# Which changes move the conductivity sum?

Model the valence electrons of aluminium as a homogeneous gas with an assumed density of 1.8 × 10²⁹ m⁻³, free-electron mass $m$ and frozen cores. Core absorption starts at an assumed threshold $\hbar\omega_c=$ 70 eV, and the assumed damping is $\hbar\gamma=$ 1 eV. Now heat the metal, double the damping, or make the static dielectric function negative. Which of these changes moves $S=\int_0^\infty \mathrm{Re}\,\sigma\,d\omega$, in which direction, and by how much?

## The rule you will need

Use SI units and the time factor $e^{-i\omega t}$. Here $\varepsilon(q,\omega)$ is the longitudinal dielectric function, $\sigma=-i\varepsilon_0\omega(\varepsilon-1)$ and $\omega_p^2=ne^2/(\varepsilon_0 m)$. Since $1/\varepsilon$ gives the response to an external charge, causality and stability imply

$$\frac1{\varepsilon(q,\omega)}=1+\frac2\pi\int_0^\infty\frac{\omega' A(\omega')}{\omega^2-\omega'^2}\,d\omega',\qquad A=-\mathrm{Im}\frac1\varepsilon\ge0 .$$

**Pause.** Can $\varepsilon$ have a pole in the upper half-plane?

It needs a zero of $1/\varepsilon$. Off the imaginary axis $\mathrm{Im}\,\omega^2\neq0$, so $\mathrm{Im}(1/\varepsilon)\neq0$ and there is no zero. On the axis, $g(u)=1/\varepsilon(q,iu)$ rises monotonically from $1/\varepsilon(q,0)$ to 1. Hence there is one pole, at $\omega=iu_0$, if $\varepsilon(q,0)<0$, and none if $g(0)\ge0$.

Near the pole, $\omega\varepsilon$ has the residue $-u_0/g'(u_0)$. Assume that $\omega\varepsilon$ is finite on the real axis and that $\varepsilon-1\to-\omega_p^2/\omega^2$ on the large upper arc. Closing the contour for $\omega(\varepsilon-1)$ gives

$$\int_{-\infty}^{\infty}\omega(\varepsilon-1)\,d\omega-i\pi\omega_p^2=-2\pi i\,\frac{u_0}{g'(u_0)} .$$

The imaginary part of the integrand is even. With $\mathrm{Re}\,\sigma=\varepsilon_0\omega\,\mathrm{Im}\,\varepsilon$,

$$S=\frac{\pi ne^2}{2m}-\pi\varepsilon_0\frac{u_0}{g'(u_0)},$$

where the last term is absent if there is no pole.

For the calculations, take the model

$$\varepsilon=1-\frac{\omega_p^2}{\omega^2+i\gamma\omega+\kappa^2},\qquad 0\le\kappa<\omega_p .$$

The optical limit $q\to0$ has $\kappa=0$, hence $g(0)=0$ and no pole in the upper half-plane. The assumed density gives $\hbar\omega_p=$ 15.8 eV.

## Change 1: heat the metal by 10 K

**Predict.** The number of valence electrons is fixed, but the volume grows. So $n$ and $S$ fall, by about three times the linear strain.

**Calculate.** Aluminium has a linear expansion coefficient of 23.1 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL). Taking it as constant and isotropic over the interval, $S\propto(1+\alpha\Delta T)^{-3}$ falls by 0.0693 %.

## Change 2: double the damping in the optical limit

**Predict.** Neither $n$ nor the absence of a pole changes, so $S$ stays the same. The spectrum broadens, however, and the part below the core threshold must fall.

**Calculate.** At $\kappa=0$, $\mathrm{Re}\,\sigma=\varepsilon_0\omega_p^2\gamma/(\omega^2+\gamma^2)$. The fraction of $S$ below threshold is

$$\frac2\pi\arctan\frac{\omega_c}{\gamma}.$$

It falls from 99.09 % to 98.18 %. To leading order in $\gamma/\omega_c$ the missing part is $2\gamma/(\pi\omega_c)$, so it doubles.

## Change 3: make the static dielectric function negative

Keep $n$ and the original $\gamma$, but consider a model wavevector with an assumed $\varepsilon(q,0)=$ −4.

**Predict.** A pole enters the upper half-plane. Since $u_0$ and $g'(u_0)$ are positive, $S$ falls although no electron has been removed.

**Calculate.** The static value fixes $\kappa=\omega_p/\sqrt{1-\varepsilon(q,0)}$. The pole condition $u_0^2+\gamma u_0=\kappa^2$ gives

$$u_0=\frac{\sqrt{\gamma^2+4\kappa^2}-\gamma}{2},\qquad g'(u_0)=\frac{2u_0+\gamma}{\omega_p^2}.$$

Insert these into the rule:

$$\frac{S}{\pi ne^2/2m}=1-\frac{2u_0}{2u_0+\gamma}=\frac{\gamma}{\sqrt{\gamma^2+4\kappa^2}} .$$

The sum drops to 7.08 % of its optical value.

## Change 4: now double the damping again

**Pause.** In Change 2 this left $S$ alone. Will it do so here?

**Predict.** No. A larger $\gamma$ lowers $u_0$, so the subtracted fraction $2u_0/(2u_0+\gamma)$ shrinks and $S$ rises.

**Calculate.** At fixed $\kappa$, $S$ grows by the factor

$$2\sqrt{\frac{\gamma^2+4\kappa^2}{4\gamma^2+4\kappa^2}}<2 .$$

Its value is 1.99, which brings $S$ to 14.1 % of $\pi ne^2/2m$.

Both curves start from the full sum at $\kappa=0$, where the damping has no effect, and fall as $\kappa$ grows, with the curve for doubled damping staying higher. They show $S/(\pi ne^2/2m)$ against $\hbar\kappa$ at fixed $n$, for $\hbar\gamma=$ 1 eV and 2 eV. The vertical line marks the value of $\hbar\kappa$ that belongs to $\varepsilon(q,0)=$ −4.

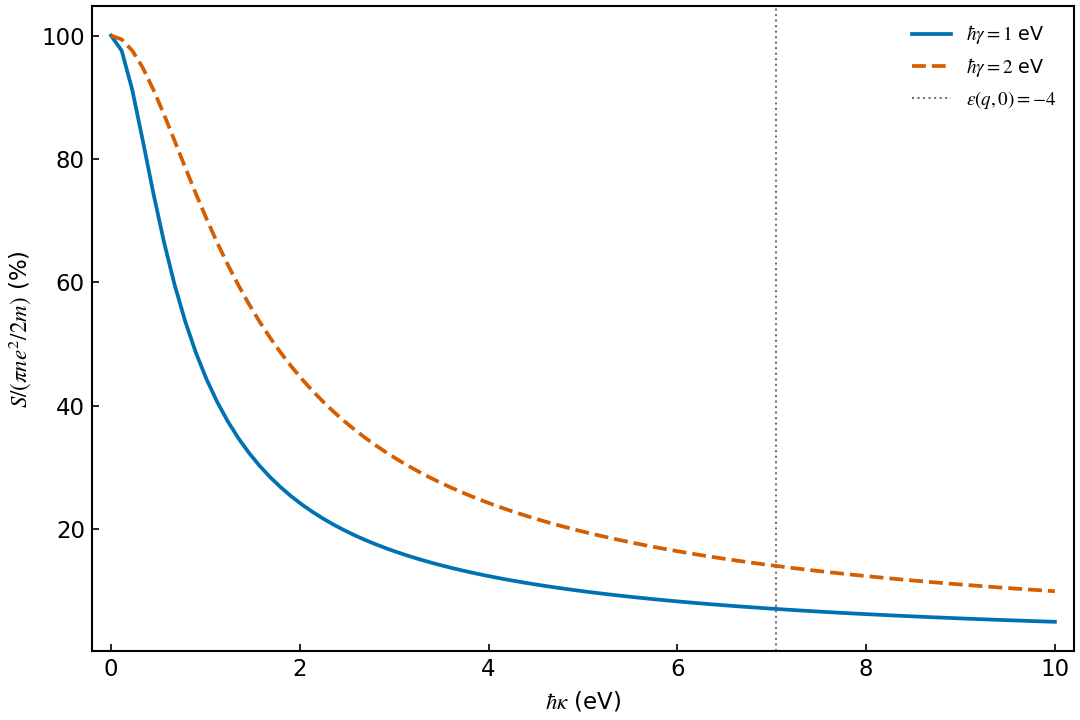

## Check your predictions

| Change | Effect on $S$ | Cause |
|---|---|---|
| Heating | falls by 0.0693 % | lower density |
| Double $\gamma$, $q\to0$ | none | no pole |
| $\varepsilon(q,0)$ becomes negative | falls by 92.9 % | residue subtracted |
| Double $\gamma$, $\varepsilon(q,0)<0$ | rises by the factor 1.99 | smaller residue term |

Changes 2 to 4 give results of the model. In each case, look first for a change in density, then for a pole at $iu_0$.